Phase-space filling and the saturation density of the 1s exciton: margin comments

Comment 1. Premises and conventions.
The system is a model of a CdSe nanoplatelet: one electron subband and one heavy-hole subband, both parabolic, with lateral motion in a plane of area A much larger than the exciton. Electron and hole attract each other by V(r) = e²/(4πε₀εr), with a density-independent permittivity ε. Light couples to two transitions of opposite circular polarisation. Each uses its own electron spin state and its own hole spin state, and its dipole matrix element d does not depend on the wave vector k.

A linearly polarised pump, resonant with the 1s exciton, creates N excitons per area, N/2 in each transition. The probe arrives after the pump-induced polarisation has decayed. The excitons are still in the 1s state, and their total momenta are small compared with ħ/a, where a is the decay length of the relative wave function. All results are of first order in N.

Fourier convention: φ_k = ∫ d²r exp(−ik·r) φ(r), so that φ(r) = (1/A) Σ_k exp(ik·r) φ_k. Normalisation ∫ d²r |φ|² = 1 then means (1/A) Σ_k |φ_k|² = 1, and φ_k has the dimension of a length. The functions φ(r) and φ_k are chosen real and positive.

Comment 2. Which length is called a.
Try φ(r) ∝ exp(−r/a) in the relative-motion equation

−(ħ²/2μ)(φ″ + φ′/r) − e²φ/(4πε₀εr) = −E_b φ,

where μ is the reduced mass. The derivatives give φ″ + φ′/r = [1/a² − 1/(ar)]φ. The terms in 1/r cancel if ħ²/(2μa) = e²/(4πε₀ε), and the remainder gives the binding energy E_b:

a = 2πε₀εħ²/(μe²),  E_b = ħ²/(2μa²).

With the three-dimensional Bohr radius a_B = 4πε₀εħ²/(μe²), this is a = a_B/2, so that a² = a_B²/4.

Since ∫ exp(−2r/a) 2πr dr = πa²/2, the normalised function is

φ(r) = √(2/π) exp(−r/a)/a.

Comment 3. The wave function in k-space.
The angular integral turns the plane wave into a Bessel function, and ∫₀^∞ r exp(−r/a) J₀(kr) dr = a²/(1 + k²a²)^(3/2). Hence

φ_k = √(8π) a/(1 + k²a²)^(3/2).

Comment 4. Where the occupations come from, and where the factor 1/2 sits.
One exciton at rest is the state A^(−1/2) Σ_k φ_k c†_k h†_(−k) |0⟩, with c† and h† creating an electron and a hole. The probability of finding its electron at k is |φ_k|²/A, and the hole has the same distribution because φ_k depends on |k| alone. In one transition there are AN/2 excitons, so to first order in N

n_e(k) = n_h(k) = (N/2) φ_k².

The sum (1/A) Σ_k n_e(k) = N/2 confirms the count. The quantity that enters the optical response is the sum

F_k = n_e(k) + n_h(k) = N φ_k².

The 1/2 from the two spin states and the 2 from the two carriers cancel here.

Comment 5. Why blocking counts once although the strength is a square.
The probe polarisation p_k obeys the stationary semiconductor Bloch equation in the Hartree–Fock factorisation, which is a further premise:

(ε_k − S_k − ħω) p_k − (1 − F_k)(1/A) Σ_q V_(k−q) p_q = (1 − F_k) d E.

Here ε_k is the free pair energy, E the probe field, V_k the Fourier transform of the positive function V(r), and S_k = (1/A) Σ_q V_(k−q) F_q the exchange lowering of the pair energy.

The factor 1 − F_k makes the operator on the left non-symmetric. Take F_k < 1, set u_k = √(1 − F_k) and p_k = u_k s_k, and divide by u_k:

(ε_k − S_k − ħω) s_k − u_k (1/A) Σ_q V_(k−q) u_q s_q = u_k d E.

This operator is real and symmetric. Expand s_k in its orthonormal eigenfunctions s_k^(ν) with energies E_ν. The response becomes

(d/A) Σ_k p_k/E = d² Σ_ν [(1/A) Σ_k u_k s_k^(ν)]²/(E_ν − ħω).

The oscillator strength f of the 1s line is taken as its squared bracket, at fixed d. At N = 0 the bracket equals (1/A) Σ_k φ_k = φ(r = 0). For small N, u_k = 1 − F_k/2 and s_k = φ_k + δs_k, so the square gives

δf/f = −Σ_k F_k φ_k/Σ_k φ_k + 2 δs(r = 0)/φ(r = 0).

The square doubles F_k/2 to F_k. The first term is phase-space filling at a fixed wave function. The second is the change of the wave function, caused by exchange and by the weakened attraction.

Comment 6. The saturation density.
Define N_s by writing the first term as −N/N_s. With F_k = Nφ_k²,

1/N_s = Σ_k φ_k³/Σ_k φ_k.

For a large area the sums become integrals over k dk, and their common prefactors cancel. For p > 1,

∫₀^∞ k dk/(1 + k²a²)^p = 1/[2a²(p − 1)].

The numerator has p = 9/2 and gives 1/(7a²); the denominator has p = 3/2 and gives 1/a². The two additional factors φ_k supply 8πa². Therefore

1/N_s = 8πa²/7,  N_s = 7/(8πa²).

In terms of the three-dimensional Bohr radius this reads 1/N_s = 2πa_B²/7.

Comment 7. N_s is an inverse slope.
At k = 0 the blocking factor contains F₀ = 8πa²N = 7N/N_s. Putting N = N_s would give F₀ = 7, whereas two fermion occupations add up to at most 2. So N_s is the density at which the initial straight line, if prolonged, would reach zero strength. It is not a density at which the derivation describes a vanished line. The square root in Comment 5 requires F₀ < 1, that is N < N_s/7, and the first-order expansion requires F₀ ≪ 1.

Blocking is confined to small k, whereas the strength of the 1s line is collected from a much wider range. The figure shows this with the weight ka φ_k/φ₀ of the states in Σ_k φ_k and the same weight multiplied by F_k/F₀, where the index 0 means k = 0; in this scaled form neither curve depends on a or N. Over all k the area under the blocked part is 1/7 of the other, which is why F₀ is 7 times N/N_s.

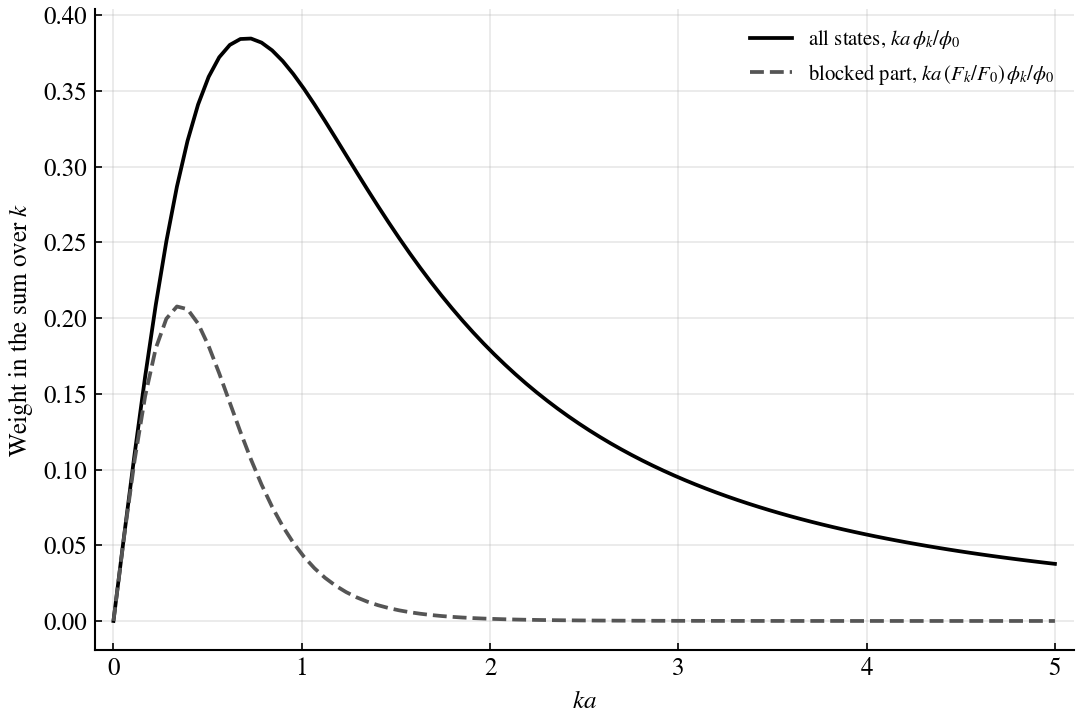

Comment 8. What changes with circular polarisation.
If all N excitons sit in one transition, that transition has n_e = n_h = Nφ_k² and F_k = 2Nφ_k². Its phase-space-filling slope is 16πa²/7, twice the former one. The other transition shares neither carrier state and has F_k = 0. The average over the two transitions is again 8πa²/7.

Comment 9. Setting up the wave-function term.
From here on, lengths are in units of a and energies in units of E_b. Write x = r/a, κ = ka and n = Na². The 1s equation becomes (−∇² − 1/x)φ = −φ, so the attraction is V = 1/x. With

z = 1/√(1 + κ²)

one has φ_κ = √(8π) z³, F_κ = 8πn z⁶ and φ(0) = √(2/π). Since κ dκ = −dz/z³, every isotropic integral obeys

∫ d²κ/(2π)² (…) = (1/2π) ∫₀¹ (…) dz/z³.

This integral is abbreviated ⟨…⟩ below.

Expanding the symmetric operator of Comment 5 to first order gives the perturbation W. Its action on φ is

(Wφ)_κ = −S_κ φ_κ + ½ F_κ (Vφ)_κ + ½ (V Fφ)_κ,

where (Vφ)_κ is the Fourier transform of V(x)φ(x), and (V Fφ)_κ is the same operation applied to the product F_κφ_κ. Perturbation theory then gives δs(0) = −⟨g Wφ⟩. Here g is the Fourier transform of the reduced Green function G, which satisfies

(−∇² − 1/x + 1) G = δ(x) − φ(0)φ(x),  ∫ d²x φG = 0.

Comment 10. The reduced Green function in closed form.
Put G = exp(−x) v(x). Away from the origin the equation becomes v″ + (1/x − 2)v′ = 2/π. It is solved by v′ = −1/π − 1/(2πx). The logarithm that results, −ln x/(2π), produces the unit delta function under −∇². A second homogeneous solution would grow at large x or alter the delta function, so what remains free is a constant:

G(x) = exp(−x)(C − 2x − ln x)/(2π).

Orthogonality to φ fixes C = 3 − γ − ln 2, with γ Euler's constant.

A test of sign and size: strengthen the attraction from 1/x to (1 + λ)/x. The decay length shrinks by 1 + λ, so φ(0) grows by the factor 1 + λ. The Green function gives δs(0)/φ(0) = λ ∫₀^∞ 2π exp(−x) G dx = λ, as it must.

For the Fourier transform use

∫₀^∞ x^(1+s) exp(−x) J₀(κx) dx = Γ(2 + s) z^(2+s) P_(1+s)(z),

with P the Legendre function. The values s = 0 and s = 1 give z³ and 3z⁵ − z³. The derivative with respect to s at s = 0 gives the logarithmic term. It needs D(z) = ∂P_ν(z)/∂ν at ν = 1. Differentiating Legendre's equation gives (1 − z²)D″ − 2zD′ + 2D = −3z, and P_ν(1) = 1 gives D(1) = 0. The solution regular at z = 1 is D = z ln[(1 + z)/2] + z − 1. Collecting terms, γ and ln 2 cancel:

g(z) = z² + 3z³ − 6z⁵ − z³ ln[z(1 + z)].

Comment 11. The exchange energy.
The inverse Fourier transform of F_κ = 8πn z⁶ is F(x) = n x²K₂(x)/2, with K₂ a modified Bessel function. A convolution in k-space is a product in real space, so S_κ is the transform of F(x)/x:

S_κ = πn ∫₀^∞ x² K₂(x) J₀(κx) dx.

Expand J₀ in powers and integrate term by term for κ < 1. The sum is (3π/2) ₂F₁(5/2, 1/2; 1; −κ²), and analytic continuation extends it to all κ ≥ 0. Pfaff's transformation then gives

S_κ = (3π²n/2) z H(z),  H(z) = ₂F₁(−3/2, 1/2; 1; 1 − z²).

Comment 12. The wave-function term, evaluated.
Two products with V follow from equations already stated. The 1s equation gives (Vφ)_κ = φ_κ/z². The Green-function equation gives (VG)_κ = g/z² − 1 + φ(0)φ_κ. Since V is symmetric, it can be moved from Fφ to g in the last part of W:

⟨g Wφ⟩ = −⟨g S φ⟩ + ⟨g F φ⟩/₂ₐ + ½⟨(VG) F φ⟩,

where ⟨g F φ⟩/₂ₐ denotes ½⟨g F φ/z²⟩. Inserting (VG)_κ yields

⟨g Wφ⟩ = −⟨g S φ⟩ + ⟨g F φ/z²⟩ − ½⟨Fφ⟩ + ½φ(0)⟨Fφ²⟩.

The wave-function term of Comment 5 is −2⟨g Wφ⟩/φ(0). Its third part is +⟨Fφ⟩/φ(0) = +8πn/7, which cancels the phase-space-filling term when the two are added. The full change is therefore

δf/f = −⟨Fφ²⟩ − 2⟨g F φ/z²⟩/φ(0) + 2⟨g S φ⟩/φ(0).

The three pieces, with φ_κ/φ(0) = 2πz³, are:

• −⟨Fφ²⟩ = −32πn ∫₀¹ z⁹ dz = −16πn/5.
• −2⟨g F φ/z²⟩/φ(0) = −16πn ∫₀¹ z⁴g dz = +7πn/3, because the integral equals −7/48.
• 2⟨g S φ⟩/φ(0) = 2 ∫₀¹ g S dz = −3π²nJ, with J = −∫₀¹ z g(z) H(z) dz = 0.1197.

Returning to ordinary units,

δf/f = −T Na²,  T = 13π/15 + 3π²J = 6.27.

Phase-space filling contributes 8π/7 = 3.59 to T. The wave-function change contributes the rest, B = T − 8π/7 = 2.68. Both reduce the strength, and B is more than half of the filling term but smaller than it. The saturation density N_s = 7/(8πa²) thus describes the filling part; the inverse slope of the complete Hartree–Fock strength is 1/(Ta²).

Comment 13. Numbers for a resonantly pumped model platelet.
Take an assumed decay length a = 1.5 nm and an assumed 1s photon energy of 2.4 eV. The linearly polarised pump deposits an absorbed energy of 0.001 J/m², and each absorbed photon is taken to create one exciton. Dividing the absorbed energy per area by the photon energy gives

N = 2.60 × 10¹¹ cm⁻².

The phase-space-filling saturation density is

N_s = 7/(8πa²) = 1.24 × 10¹³ cm⁻².

The largest blocking sum is F₀ = 7N/N_s = 0.147, which is below 1 as Comment 5 requires. To first order, phase-space filling lowers the 1s oscillator strength by N/N_s = 2.10 %. The wave-function change lowers it by a further BNa² = 1.57 %, so the total reduction is 3.67 %. These are results of the model platelet with its assumed decay length and photon energy.